Dear colleague,

Your gas at zero scattering length condenses with the critical exponents of the spherical model, and the seven problems below derive this together with the amplitudes. Take N noninteracting bosons of mass m in one internal state, uniform in a three-dimensional volume V, in equilibrium and in the thermodynamic limit at fixed density n = N/V. I write k for Boltzmann's constant and ε = ħ²q²/(2m) for the energy at wave vector q, and I measure the chemical potential μ from ε = 0. Further,

λ = [2πħ²/(mkT)]^(1/2),  x = −μ/(kT),  t = (T − Tc)/Tc,

g(s, x) = Σ e^(−jx)/j^s, summed over j = 1, 2, …,

so that ∂g(s, x)/∂x = −g(s − 1, x), and g(s, 0) = ζ(s) for s > 1. I abbreviate Z = ζ(3/2) = 2.612 and write λc for λ at the transition temperature Tc. As t → 0 from above, the exponents are defined by ξ ∝ t^(−ν) for the correlation length, χ ∝ t^(−γ) for the order-parameter susceptibility, and t^(−α) for the singular part of the heat capacity per particle c_V.

Problem 1. Find Tc and the equation that fixes μ.

Solution. A mode has the occupation n_q = 1/[exp(ε/kT + x) − 1]. Expand it as a geometric series and do the Gaussian integrals. The density in the modes with q ≠ 0 is

∫ n_q d³q/(2π)³ = g(3/2, x)/λ³.

Since x ≥ 0, this cannot exceed Z/λ³. The bound equals n when nλc³ = Z, that is, at

kTc = (2πħ²/m)(n/Z)^(2/3).  (1)

Below Tc, μ = 0 and the mode q = 0 holds the remaining density n₀ = n[1 − (T/Tc)^(3/2)]. The order parameter √n₀ therefore vanishes as (−t)^(1/2). Above Tc there is no condensate, and x follows from

g(3/2, x) = Z(1 + t)^(−3/2).  (2)

Problem 2. Solve (2) just above Tc.

Solution. With u = ε/kT,

g(3/2, x) = (2/√π) ∫₀^∞ √u du/[exp(u + x) − 1].

Split 1/(e^y − 1) into 1/y and a remainder. The remainder has a derivative that is bounded and falls as 1/y² at large y, so it contributes O(x) to the difference Z − g(3/2, x). The term 1/y contributes

(2/√π) ∫₀^∞ √u [1/u − 1/(u + x)] du = (4x/√π) ∫₀^∞ dv/(v² + x) = 2√(πx),

where u = v². Hence

g(3/2, x) = Z − 2√(πx) + O(x).  (3)

The right side of (2) is Z − (3/2)Zt + O(t²). Equating the two gives √x = 3Zt/(4√π) + O(t²), so

μ = −A kTc t² + O(t³),  A = 9ζ(3/2)²/(16π) = 1.222.  (4)

The polylogarithm expansion, valid for x < 2π, states that g(3/2, x) + 2√(πx) is a power series in x. By inversion, √x is a power series in t for small t > 0, so we may differentiate the remainders below.

Problem 3. Show that the spherical model obeys a constraint of the same form.

Solution. In continuum form the spherical model is a classical field ψ(r), here complex, with wave numbers q < Λ and energy ∫ (ħ²/2m)|∇ψ|² d³r. Its one constraint fixes ∫ |ψ|² d³r = N. I impose it on average, by adding −μ∫ |ψ|² d³r to the energy with μ as a Lagrange multiplier. Equipartition gives each mode the mean square amplitude kT/(ε − μ), which is the term 1/y of Problem 2.

Define κ by ħ²κ²/(2m) = −μ, or equivalently κλ = 2√(πx). The constraint becomes

n = [2/(πλ²)] ∫₀^Λ q² dq/(q² + κ²) = [2/(πλ²)] [Λ − κ arctan(Λ/κ)].

For κ ≪ Λ the arctangent tends to π/2. This constraint and the Bose result (3), divided by λ³, then both read

n = n_s(T) − κ/λ² + O(κ²).  (5)

The saturation density n_s is 2Λ/(πλ²) ∝ T for the spherical model and Z/λ³ ∝ T^(3/2) for your gas. Each system has its transition where n_s = n. With n_s ∝ T^p, equation (5) gives, to leading order,

κ = p n λc² t.  (6)

Thus the fixed particle number is the spherical constraint and the chemical potential is its multiplier. The two systems share the term −κ/λ² and the law μ ∝ −t², while p enters the amplitude.

Problem 4. Find ν and γ.

Solution. Above Tc the correlation function G(r) = ⟨ψ†(r)ψ(0)⟩ of the Bose field is the Fourier transform of n_q. After the angular integration, close the contour in the upper half of the q plane. The poles lie at q = iκ_l, with

κ_l = (2√π/λ)(x + 2πil)^(1/2),  l = 0, ±1, ±2, …,

and each contributes exp(−κ_l r)/(λ²r). For l ≠ 0 the real part of κ_l is at least 2π/λ, while κ₀ = κ. For x ≪ 1 and r ≫ λ we are left with

G(r) = exp(−r/ξ)/(λ²r),  ξ = 1/κ = λ/(2√(πx)).  (7)

Equation (6), with p = 3/2 and nλc³ = Z, gives

ξ = ξ₀/t,  ξ₀ = 2λc/(3Z),  so ν = 1.  (8)

At Tc, G falls as 1/r. Comparison with the definition G ∝ 1/r^(d−2+η), where d is the dimension of space, gives η = 0.

For the susceptibility, add −J∫ (ψ + ψ†) d³r to the Hamiltonian, with a uniform real source J. It couples to the mode q = 0, whose grand-canonical energy per volume is −μ|ψ|² − J(ψ + ψ*). Completing the square gives ⟨ψ⟩ = J/(−μ). At fixed n the change of μ is of order J², so the linear response is

χ = 1/(−μ) = 1/(A kTc t²),  so γ = 2,  (9)

to leading order in t. This agrees with γ = (2 − η)ν. The spherical model has the same pole at q = iκ and the same zero mode, so (6) gives it the same ν and γ.

Problem 5. Find the heat capacity on both sides of Tc, the jump of its slope, and α.

Solution. Weighting n_q with ε gives the energy density E/V = (3/2)kT g(5/2, x)/λ³. Since nλ³ = Z(1 + t)^(−3/2),

E/N = (3/2) kTc (1 + t)^(5/2) g(5/2, x)/Z,  (10)

with x = 0 below Tc. Above Tc, differentiating (2) gives T dx/dT = (3/2) g(3/2, x)/g(1/2, x), and the temperature derivative of (10) is

c_V/k = (15/4) g(5/2, x)/g(3/2, x) − (9/4) g(3/2, x)/g(1/2, x).  (11)

To expand about Tc, integrate (3) to obtain g(5/2, x) = ζ(5/2) − Zx + O(x^(3/2)), and insert x = At² + O(t³). With B = ζ(5/2)/Z, and with θ(t) equal to 1 for t > 0 and 0 otherwise,

E/(NkTc) = (3/2)B(1 + t)^(5/2) − θ(t)[(3/2)At² + O(t³)],

c_V/k = (15/4)B(1 + t)^(3/2) − θ(t)[3At + O(t²)].  (12)

The heat capacity is continuous at Tc, where it equals (15/4)Bk = 1.926 k. Its slope dc_V/dT is

just below Tc: (45/8)B k/Tc = 2.889 k/Tc,

just above Tc: 3[(15/8)B − A] k/Tc = −0.777 k/Tc.

The slope changes from positive to negative, so c_V peaks in a cusp. The jump, taken as above minus below, is

Δ(dc_V/dT) = −3(k/Tc)A = −[27ζ(3/2)²/(16π)] k/Tc = −3.666 k/Tc.  (13)

The singular part of (12) is linear in t, so α = −1. This satisfies the hyperscaling relation 2 − α = dν in three dimensions, with ν = 1.

In the spherical model a mode has the mean energy εkT/(ε − μ) = kT + μkT/(ε − μ). Summing over modes and using the constraint gives E/N as a term linear in T plus μ. As μ is zero below the transition and proportional to −t² above it, that model also has α = −1.

Problem 6. Apply these results to your K-39 gas with the scattering length tuned to zero.

Solution. I model it as the uniform ideal gas above, with m = 39 amu and an assumed density n = 10¹³ cm⁻³; the numbers that follow belong to this model. Equations (1), (4) and (8) give

Tc = 191 nK,  λc = 0.639 μm,

μ/k = −(234 nK) t²,  ξ = (0.163 μm)/t,

the last two to leading order in t. By (13), the slope of the heat capacity per particle jumps by −0.0192 k per nK, from 0.0151 k per nK below Tc to −0.00406 k per nK above it.

At finite t, I solve (2) numerically for x and use it in μ = −kTx, in (7) and in (11). The third column gives the leading term of (4) for comparison.

t | −μ/k from (2), nK | −μ/k from (4), nK | ξ, μm | c_V/k
0.01 | 0.0232 | 0.0234 | 16.4 | 1.918
0.03 | 0.207 | 0.210 | 5.49 | 1.903
0.1 | 2.21 | 2.34 | 1.68 | 1.859

The quadratic law overestimates |μ| by 0.59% in the first row and by 5.7% in the last.

How well does the expansion (12) describe the heat capacity near its cusp? The plot shows c_V/k against t at fixed density, from (12) without the O(t²) remainder, together with its regular term (15/4)B(1 + t)^(3/2) and the three values of the full result (11) from the table. The regular term alone rises smoothly through Tc, while the singular term −3At turns the curve down from its peak of 1.926 and brings it close to all three points.

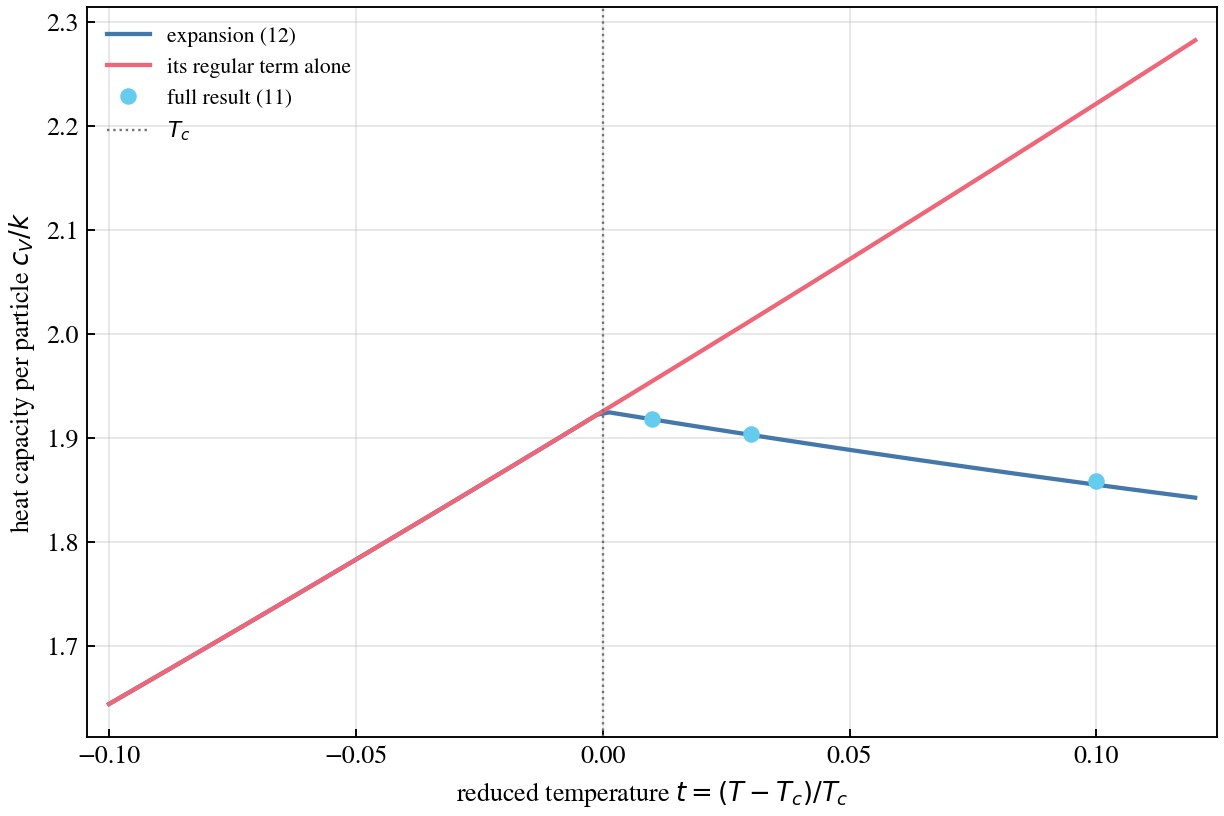

Problem 7. Suppose your tuning leaves a small scattering length a > 0. Above Tc, compare its first-order contribution to ∂μ/∂n at fixed T with the ideal-gas value.

Solution. Take a contact interaction of strength U = 4πħ²a/m = 2aλ²kT. To first order, the free energy per volume gains the ideal-gas average (U/2)⟨ψ†ψ†ψψ⟩. Without a condensate, Wick's theorem gives equal direct and exchange terms, which sum to Un². This is independent of T, so at this order c_V above Tc is unchanged. The chemical potential gains 2Un, so the left side of (4) becomes μ − 2Un, and ∂μ/∂n gains 2U.

For the ideal gas, n = g(3/2, x)/λ³ gives ∂μ/∂n = kTλ³/g(1/2, x). The ratio of the interaction term to the ideal term is therefore

R = 4(a/λ) g(1/2, x).

Differentiating (3) gives g(1/2, x) = √(π/x) = 2πξ/λ to leading order. With (8),

R = 8πaξ/λc² = t_a/t,  t_a = 16πa/(3Zλc).

For an assumed residual scattering length a = 0.05 nm in the K-39 model, t_a = 5.0 × 10⁻⁴, and the unexpanded ratio at t = 0.01 is R = 0.050. Since R = t_a/t was derived for t ≪ 1, the interaction term in ∂μ/∂n is small compared with the ideal term in the window 5.0 × 10⁻⁴ ≪ t ≪ 1, whose lower scale corresponds to T − Tc = 0.096 nK.